A model polar molecule sits in a spherical cavity of radius $a$ in a liquid treated as a uniform dielectric. Its dipole polarises the liquid, and the liquid returns a field $R$, which stretches the dipole. With $\mu$ the dipole in the gas, $\alpha$ the polarisability and $m$ the dipole in the liquid, the molecule obeys $m=\mu+\alpha R$ and the liquid obeys $R=gm$, where $g$ grows as $1/a^3$.

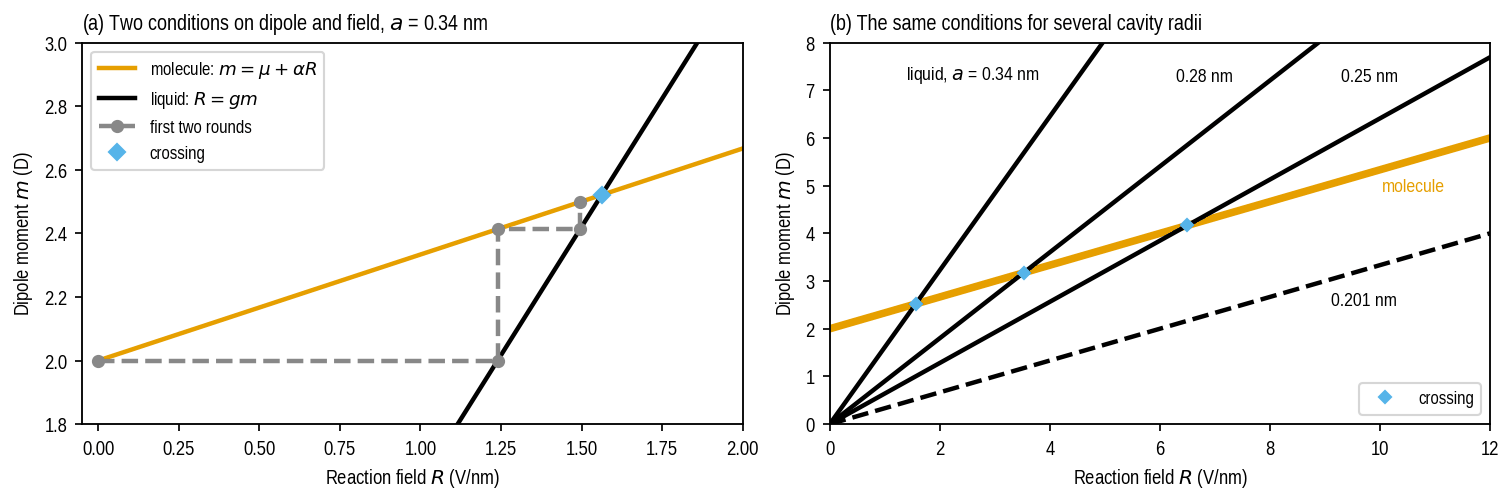

The grey staircase in panel (a) lets the two take turns. A horizontal step finds the field that the liquid returns to the present dipole; a vertical step finds the dipole that the molecule takes on in that field.

**Question.** Draw the same kind of staircase in panel (b), starting at the left end of the orange line, but use the dashed line for the liquid. How do the successive vertical steps behave?

**A.** Each is smaller than the last by a fixed factor, and the staircase settles at a crossing beyond the right edge of the panel.

**B.** Each is smaller than the last, but they shrink too slowly to add up to a finite dipole.

**C.** All are equal, and the dipole grows without limit.

**D.** Each is larger than the last by a fixed factor, and the dipole runs away ever faster.

---

**Answer: C.**

Go right from the orange line's left end to the dashed line, then up to the orange line, and do it again. The second round ends just at the panel's right edge. Each climb spans the vertical gap between the two lines, so compare that gap at the left and right edges. The lines are parallel: every round adds the same amount to the dipole, and that amount is $\mu$ itself.

This is what the formula $m=\mu/(1-g\alpha)$ looks like when its denominator reaches zero. The orange line has slope $\alpha$. A liquid line has slope $1/g$, because the dipole is plotted upwards. Their ratio, orange over black, is $g\alpha$, and it is also the factor from one vertical step to the next. In panel (a) the first climb is about 0.41 D and the second about 0.09 D, a factor of roughly 0.2. The whole staircase is the series

$$m=\mu\left[1+g\alpha+(g\alpha)^2+\dots\right].$$

Equal slopes make every term equal to $\mu$.

**Why not A?** Steps that shrink by a fixed factor need a liquid line steeper than the orange one. The solid lines are steeper, and they cross it inside the panel. For $a=0.25$ nm, the slopes read from panel (b) are about $4/12=0.33$ and $7.7/12=0.64$ D per V/nm, so each climb is about 0.52 of the one before, and the staircase closes in on the blue diamond. A line only a little steeper than the orange one, such as that for $a=0.22$ nm, would cross it beyond the right edge, as A says. The dashed line is parallel to it and never crosses, however far the axis is extended.

**Why not B?** Some series do behave like this, $1+\tfrac12+\tfrac13+\dots$ among them, but their successive ratios creep towards 1. Two straight lines fix one ratio for all rounds. If it is below 1, the sum is finite.

**Why not D?** Growing steps need a liquid line shallower than the orange one, hence a cavity smaller than 0.201 nm. The two lines would then cross to the left of $R=0$, at a negative dipole. The formula $\mu/(1-g\alpha)$ would report that crossing, yet a staircase starting from $\mu$ would walk away from it. An algebraic solution need not be a state that the feedback can reach.

The dashed line marks where this linear model breaks down, not a molecule to look for. Its $a^3$ is $0.0081\ \mathrm{nm^3}$, less than the molecule's polarisability volume of $0.010\ \mathrm{nm^3}$, and in such strong fields neither molecule nor liquid could be trusted to keep responding in proportion.